# Joint silicon and carbon emission during oxidation of silicon carbide

## Model and conventions

A planar oxide of fixed thickness $X$ covers silicon carbide. The coordinate $x$ runs from the SiC/oxide interface at $x=0$ to the gas surface at $x=X$. The rate $R$ is the number of SiC formula units consumed per unit interface area and time.

The reaction emits silicon and carbon interstitials into the oxide. Let $c_i$ be the interfacial concentration of species $i=\mathrm{Si},\mathrm{C}$, and $c_i^*$ the concentration at which that species stops the reaction. The saturations are

$$s=\frac{c_{\rm Si}}{c_{\rm Si}^*},\qquad q=\frac{c_{\rm C}}{c_{\rm C}^*},\qquad 0\le s,q\le 1 .$$

The rate law of the model is

$$R=R_0(1-s)(1-q), \tag{1}$$

where $R_0>0$ is the rate at an interface free of interstitials. The oxygen supply enters through $R_0$, which is held constant unless a change is stated.

Each formula unit consumed emits $\nu_i>0$ interstitials of species $i$. In the oxide they diffuse with diffusivity $D_i$ and are captured at the first-order rate $\kappa_i$ per interstitial. Their concentration vanishes at the gas surface, none enter the SiC, and the profile in the oxide is stationary at each instant. A thin interfacial layer of thickness $\delta$ stores interstitials at the concentration $c_i$.

## Problem 1. From emission to saturation

Show that in the steady state $s=aR$ and $q=bR$, and find $a$ and $b$.

**Solution.** Drop the species index for the moment and write $u(x)$ for the concentration in the oxide. The stationary profile obeys

$$D\,u''=\kappa u,\qquad u(0)=c,\qquad u(X)=0 .$$

With the capture length $\lambda=\sqrt{D/\kappa}$, its solution is

$$u(x)=c\,\frac{\sinh[(X-x)/\lambda]}{\sinh(X/\lambda)} .$$

The flux leaving the interface is therefore

$$-D\,u'(0)=h\,c,\qquad h=\frac{D}{\lambda}\coth\frac{X}{\lambda}.$$

The interfacial layer gains $\nu R$ and loses $hc$ per unit area and time:

$$\delta\,\frac{dc}{dt}=\nu R-hc. \tag{2}$$

In the steady state $c=\nu R/h$. Division by $c^*$ and restoration of the index give

$$a=\frac{\nu_{\rm Si}\lambda_{\rm Si}}{D_{\rm Si}c_{\rm Si}^*}\tanh\frac{X}{\lambda_{\rm Si}},\qquad
b=\frac{\nu_{\rm C}\lambda_{\rm C}}{D_{\rm C}c_{\rm C}^*}\tanh\frac{X}{\lambda_{\rm C}} .$$

Both coefficients are positive and have the dimension of an inverse rate. They grow with $X$, because a thicker oxide puts the absorbing surface farther from the interface.

## Problem 2. The self-consistent rate equation

Insert the saturations of Problem 1 into the rate law and solve for $R$. Show that both solutions are real.

**Solution.** Equation (1) becomes

$$R=R_0(1-aR)(1-bR). \tag{3}$$

The rate stands on both sides: a faster reaction emits more interstitials, and these slow the reaction. Expansion of the product gives

$$abR_0R^2-\left[1+(a+b)R_0\right]R+R_0=0 .$$

With $S=1+(a+b)R_0$, the two solutions are

$$R_\pm=\frac{S\pm\sqrt{S^2-4abR_0^2}}{2abR_0}. \tag{4}$$

Introduce the dimensionless quantities

$$A=aR_0,\qquad B=bR_0,\qquad y=\frac{R}{R_0},$$

so that $S=1+A+B$. The discriminant is

$$\Delta=S^2-4AB=1+2(A+B)+(A-B)^2 .$$

Every term on the right is non-negative and the first is 1, so $\Delta>1$ for positive $A$ and $B$. The two solutions are real and distinct.

## Problem 3. Selecting the physical root

Decide which sign in equation (4) belongs to saturations between 0 and 1.

**Solution.** Define

$$f(y)=(1-Ay)(1-By)-y,$$

whose zeros are the solutions $y_\pm=R_\pm/R_0$. Let $M$ be the larger and $m$ the smaller of $A$ and $B$; for $A=B$ they coincide. Then

$$f(0)=1,\qquad f(1/M)=-\frac1M,\qquad f(1/m)=-\frac1m,$$

and $f(y)\to+\infty$ as $y\to\infty$.

The first sign change places one zero in $0<y<1/M$. The last places another at $y>1/m$. A quadratic has at most two zeros, so these are $y_-$ and $y_+$ in that order.

At $y_-$ both $Ay$ and $By$ lie between 0 and 1, as the definition of the saturations requires. At $y_+$ both exceed 1. The two factors in equation (3) are then negative, and their positive product satisfies the algebra although neither saturation is admissible. The physical rate is thus

$$\boxed{R=\frac{S-\sqrt{S^2-4abR_0^2}}{2abR_0},\qquad S=1+(a+b)R_0.} \tag{5}$$

It also satisfies $0<R<R_0$, since $y_-$ is a product of two numbers between 0 and 1.

## Problem 4. One emitter, two emitters

Find the limit of equation (5) when carbon emission vanishes. Then compare the joint rate with the product of the two single-species reduction factors.

**Solution.** As $b\to0$, numerator and denominator of equation (5) both vanish. Multiplying each by $S+\sqrt\Delta$ removes the difficulty, because $S^2-\Delta=4AB$:

$$y=\frac{2}{S+\sqrt{\Delta}}. \tag{6}$$

At $B=0$ one has $S=\sqrt\Delta=1+A$, hence

$$y_{\rm Si}=\frac1{1+A}.$$

By symmetry, carbon emission alone gives $y_{\rm C}=1/(1+B)$.

For two emitters, the quadratic in the form $Sy=1+ABy^2$ yields

$$y=\frac{1}{S-ABy}>\frac1{1+A+B}>\frac1{(1+A)(1+B)} .$$

On the other side, $y=(1-Ay)(1-By)<1-Ay$ gives $y<1/(1+A)$, and the same argument holds for $B$. Together,

$$y_{\rm Si}\,y_{\rm C}<y<\min(y_{\rm Si},y_{\rm C}). \tag{7}$$

Adding a second emitter lowers the rate, but by less than multiplication of the separate factors would suggest. Each species reduces the reaction that emits the other, so both saturations are lower than they would be with one emitter alone.

The joint rate stays between the single-species rate and the product of the separate factors; at strong emission it approaches the single-species rate, while the product falls far below both. The curves show the relative rate $R/R_0$ for equal emission strengths, $A=B$, varied together.

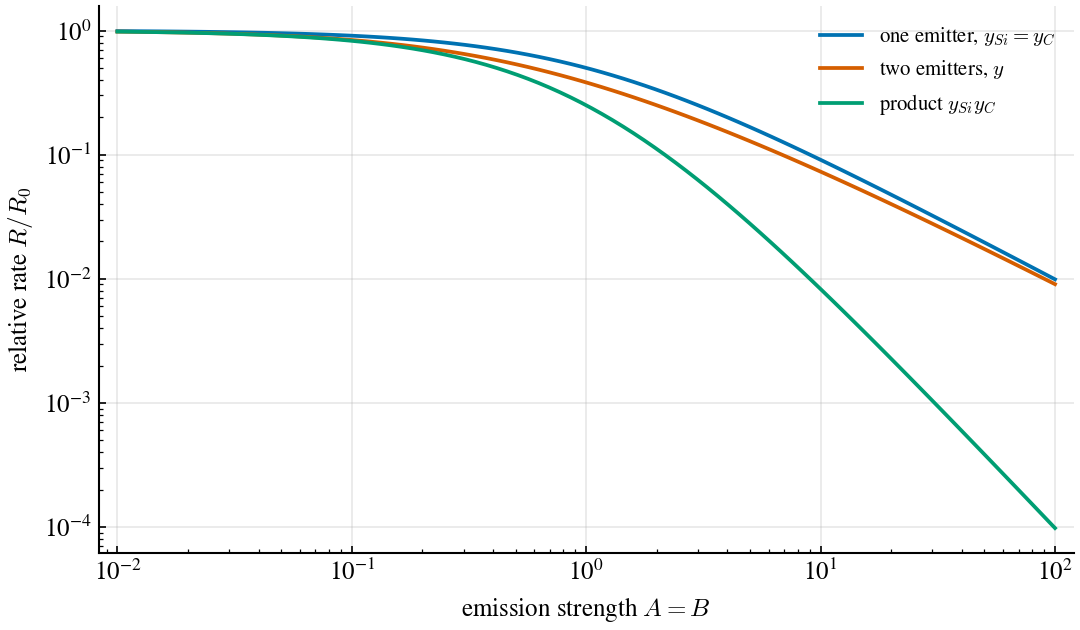

## Problem 5. Response to a change in the bare rate

Let $R_0$ change while $a$ and $b$ stay fixed. Find the local exponent

$$n=\frac{d\ln R}{d\ln R_0}.$$

**Solution.** Take the logarithm of equation (3):

$$\ln R=\ln R_0+\ln(1-aR)+\ln(1-bR).$$

Differentiation with respect to $\ln R_0$ gives

$$n=1-n\left(\frac{aR}{1-aR}+\frac{bR}{1-bR}\right).$$

Since $aR=Ay$, $bR=By$ and $(1-Ay)(1-By)=y$, the bracket equals

$$\frac{Ay(1-By)+By(1-Ay)}{y}=A+B-2ABy .$$

Therefore

$$n=\frac{1}{1+A+B-2ABy}=\frac1{S-2ABy}.$$

For the physical root, equation (5) gives $2ABy=S-\sqrt\Delta$, and so

$$n=\frac{1}{\sqrt\Delta}. \tag{8}$$

Because $\Delta>1$, the exponent lies between 0 and 1: emission damps the response to the bare rate. If $R_0$ is proportional to the oxygen pressure and $a$ and $b$ do not depend on it, $n$ is the local pressure order of the reaction.

## Problem 6. Relaxation to the steady rate

Let both species have the same relaxation time $\tau=\delta/h_i$. Find how a small disturbance of the steady state evolves, and apply the same test to the rejected root.

**Solution.** Division of equation (2) by $h_ic_i^*$, with equation (1) for the rate, gives

$$\tau\dot s=A(1-s)(1-q)-s,\qquad
\tau\dot q=B(1-s)(1-q)-q. \tag{9}$$

The stationary points are $s=Ay$, $q=By$ with $y=y_\pm$. For small deviations $\eta_s$ and $\eta_q$, the relative rate $(1-s)(1-q)$ changes to first order by $-w$, where

$$w=(1-q)\eta_s+(1-s)\eta_q .$$

The linearised equations are

$$\tau\dot\eta_s=-Aw-\eta_s,\qquad \tau\dot\eta_q=-Bw-\eta_q .$$

Multiply the first by $1-q$, the second by $1-s$, both taken at the stationary point, and add:

$$\tau\dot w=-\left[1+A(1-q)+B(1-s)\right]w=-(S-2ABy)\,w .$$

At the physical root the bracket is $\sqrt\Delta$, so a disturbance of the rate decays as $\exp(-\sqrt\Delta\,t/\tau)$. A disturbance with $w=0$ leaves the rate unchanged to first order and decays as $\exp(-t/\tau)$. The physical steady state is stable.

At $y_+$ the bracket is $-\sqrt\Delta$, and $w$ grows. If the equations are continued to saturations above 1, the rejected root is therefore unstable as well as inadmissible.

Comparison with equation (8) shows that the relaxation time of the rate is $n\tau$. The same feedback that weakens the response to $R_0$ shortens the return to the steady state.

## Problem 7. Symmetric emission with $aR_0=bR_0=2$

For $aR_0=bR_0=2$, find

1. the steady rate and the saturations;
2. the rate relative to single-species emission;
3. the response to an increase of $R_0$ by a factor 1.1;
4. the start-up from an interface free of interstitials, with the equal relaxation times of Problem 6.

**Solution.**

**1. Steady rate.** Here $S=1+2+2=5$ and $\sqrt\Delta=\sqrt{25-16}=3$. Equation (5) gives

$$\frac{R}{R_0}=\frac{5-3}{2\cdot4}=\frac14,\qquad aR=bR=\frac12 .$$

In decimal form, $R/R_0=$ 0.250. Substitution into equation (3) confirms it: $(1-\tfrac12)^2=\tfrac14$.

The plus sign would give $R/R_0=1$ and $aR=bR=2$. Both factors would then equal $-1$. Their product is 1, so the equation is satisfied, but the saturations are inadmissible.

**2. Comparison.** Either species alone would give $R/R_0=1/3$, and the product of the two separate factors is $1/9$. The joint value $1/4$ lies between them, as equation (7) demands.

**3. Response to the bare rate.** Equation (8) gives the local exponent $n=1/3$. When $R_0$ rises by the factor 1.1 at fixed $a$ and $b$, both $A$ and $B$ rise by this factor too. Equation (5) then gives an increase of $R$ by a factor 1.032. The local power law with exponent $1/3$ gives 1.032.

**4. Start-up.** The two equations in (9) are identical and start from $s=q=0$, so $s=q$ at all later times. With $\theta=t/\tau$,

$$\frac{ds}{d\theta}=2(1-s)^2-s=(1-2s)(2-s).$$

Separation of variables uses

$$\frac{d}{ds}\ln\frac{2-s}{1-2s}=\frac{3}{(1-2s)(2-s)},$$

and the initial condition fixes the constant:

$$\frac{2-s}{1-2s}=2e^{3\theta}.$$

Solving for $s$ and inserting it into equation (1) gives

$$s=\frac{2(1-e^{-3\theta})}{4-e^{-3\theta}},\qquad
\frac{R}{R_0}=\left(\frac{2+e^{-3\theta}}{4-e^{-3\theta}}\right)^2 .$$

The rate starts at $R_0$ and falls to $R_0/4$. The exponent $3\theta$ agrees with the decay rate $\sqrt\Delta/\tau$ of Problem 6.

| $t/\tau$ | $s=q$ | $R/R_0$ |
|---|---|---|
| 0 | 0 | 1 |
| 0.1 | 0.159 | 0.707 |
| 0.3 | 0.330 | 0.449 |
| 1 | 0.481 | 0.269 |

Half of the fall is complete at $R/R_0=5/8$. With $p=\sqrt{5/8}$, the condition $(2+e^{-3\theta})/(4-e^{-3\theta})=p$ gives

$$\frac{t_{1/2}}{\tau}=\frac13\ln\frac{1+p}{4p-2},$$

which equals 0.144. The start-up thus carries the interface from the bare rate to the steady joint-emission rate $R=R_0/4$, with each interstitial species at half of its limiting concentration.